# Which heating frequency should I use? Not the one with the highest curve

You read the yellow curve's height as a sign that $\Omega\tau=1.0$ is the best setting. But height here means how much a schedule would gain from extra time at another frequency. A high curve marks an unmet need.

The model is a heater line on a purely resistive film over a perfect heat sink. Its third-harmonic voltage is $V=a/(1+i\Omega\tau)$, with amplitude $a$, thermal time $\tau$ and $\Omega=4\pi f$ for a current at frequency $f$. $F$ is the Fisher information matrix for $\ln a$ and $\ln\tau$, and $w$ is the share of measuring time. A larger $\det F$ means a smaller joint error region.

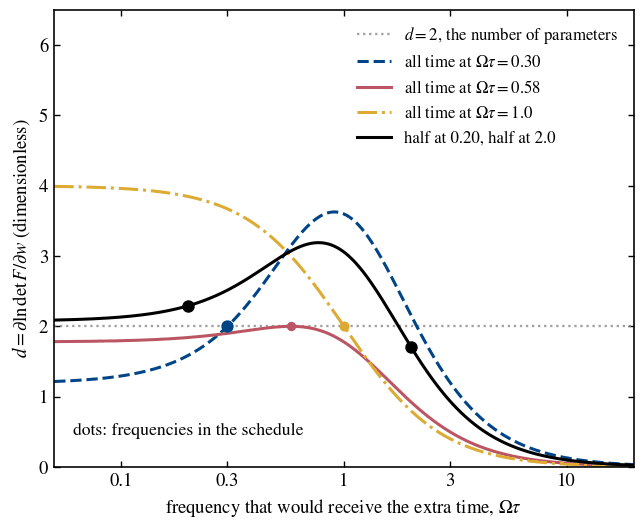

## If you need both $a$ and $\tau$

Look for the curve that never rises above the dotted line. It is the salmon one, and its dot sits exactly at its top, so no other frequency deserves any of its time. Because $\ln\det F$ is concave in the time shares, this schedule beats every mixture too. Set

$$f=\frac{0.58}{4\pi\tau}\approx\frac{0.046}{\tau},$$

using your best guess of $\tau$. This assumes equal noise in both quadratures and at all frequencies.

The black schedule shows how to repair a poor choice. Time should move from the dot below the line to the one above it, or better still, to the hump between them.

## If you mostly need $a$

Use the left edge. Very slow heating gives $V\approx a$, with almost no information on $\tau$. The value of extra time there is therefore nearly the variance of $\ln a$ that the schedule leaves you with, in the figure's units.

Yellow ends near 4 and blue near 1.2. Since variance falls as 1/time, measuring at $\Omega\tau=1.0$ takes about $4/1.2\approx3.3$ times as long as at 0.30 for the same precision in $a$. For this purpose, choose blue over yellow, and compare salmon's left end with blue's to see what the joint optimum costs you.